A scanning tunnelling microscope can map the density of states around a single adatom. The interaction energy of two adatoms is obtained differently, by recording the separations of many pairs on a cold surface and seeing which occur too often. Both quantities are calculated here for an idealized adatom that scatters the electrons of a copper-like surface band at full resonance, without loss.

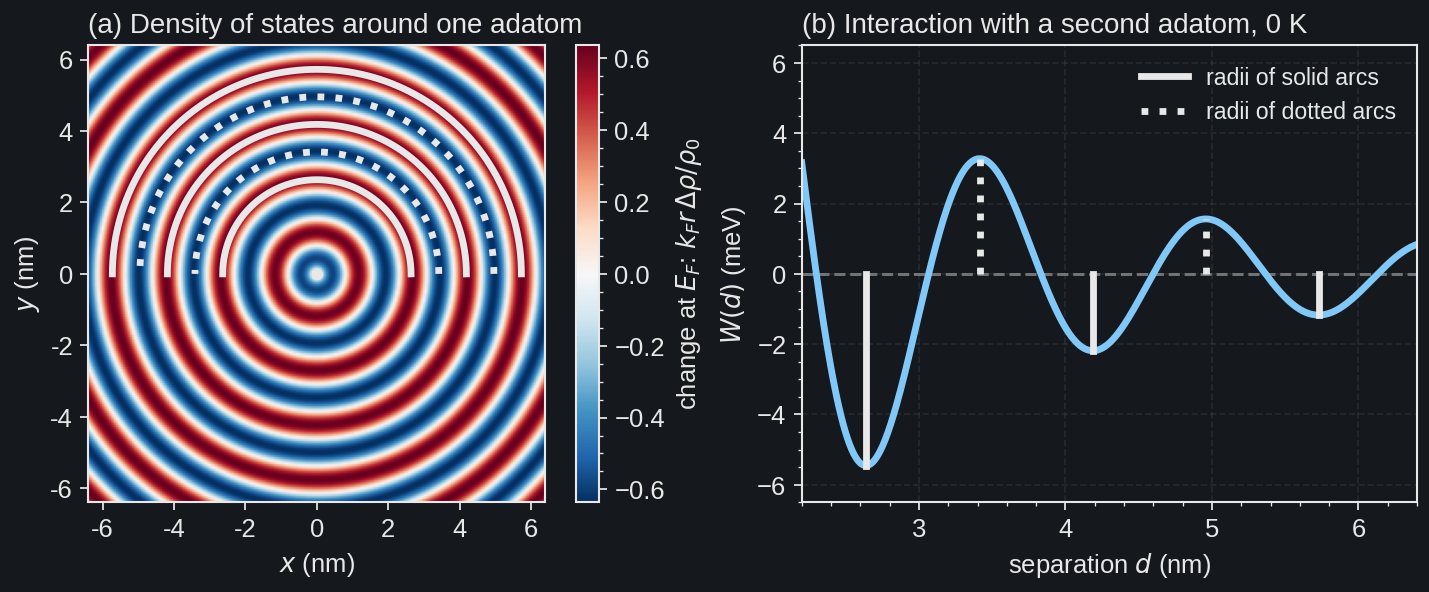

**1. Using the map alone, where would you expect too many pairs?**

Follow the solid arcs in (a) to the solid bars in (b). Each bar ends in a minimum of $W$, so pairs should collect at these separations. The colour under the solid arcs therefore marks the favoured distances, and the colour under the dotted arcs the avoided ones.

**2. The map's colours are multiplied by $k_F r$ ($k_F$ is the Fermi wave number), so the bare ripple fades as $1/r$. Does $W$ fade equally fast?**

Compare the first and last solid bars. The distance grows by a factor of about 2.2, but the depth shrinks by a factor between four and five, close to $2.2^2\approx4.8$. So $W$ falls roughly as $1/d^2$. The map shows electrons at one energy, whereas $W$ adds up all occupied energies. Their ripples have different wavelengths and largely cancel, more completely at larger $d$, which supplies the extra factor $1/d$.

**3. Suppose both adatoms scattered with a phase shift of $\pi/4$ instead of the resonant $\pi/2$. Would the minima still match the rings?**

No. A ripple in the map comes from a wave scattered once, by the one adatom. The interaction comes from a round trip with two scatterings. Lowering the phase shift by $\pi/4$ thus delays the map's pattern by $\pi/4$ but that of $W$ by $\pi/2$. A phase of $2\pi$ corresponds to the spacing of neighbouring solid arcs, about 1.5 nm. The rings move outward by an eighth of this and the minima by a quarter, so each minimum ends up about 0.2 nm outside its ring. Measured together, the two patterns would reveal the phase shift.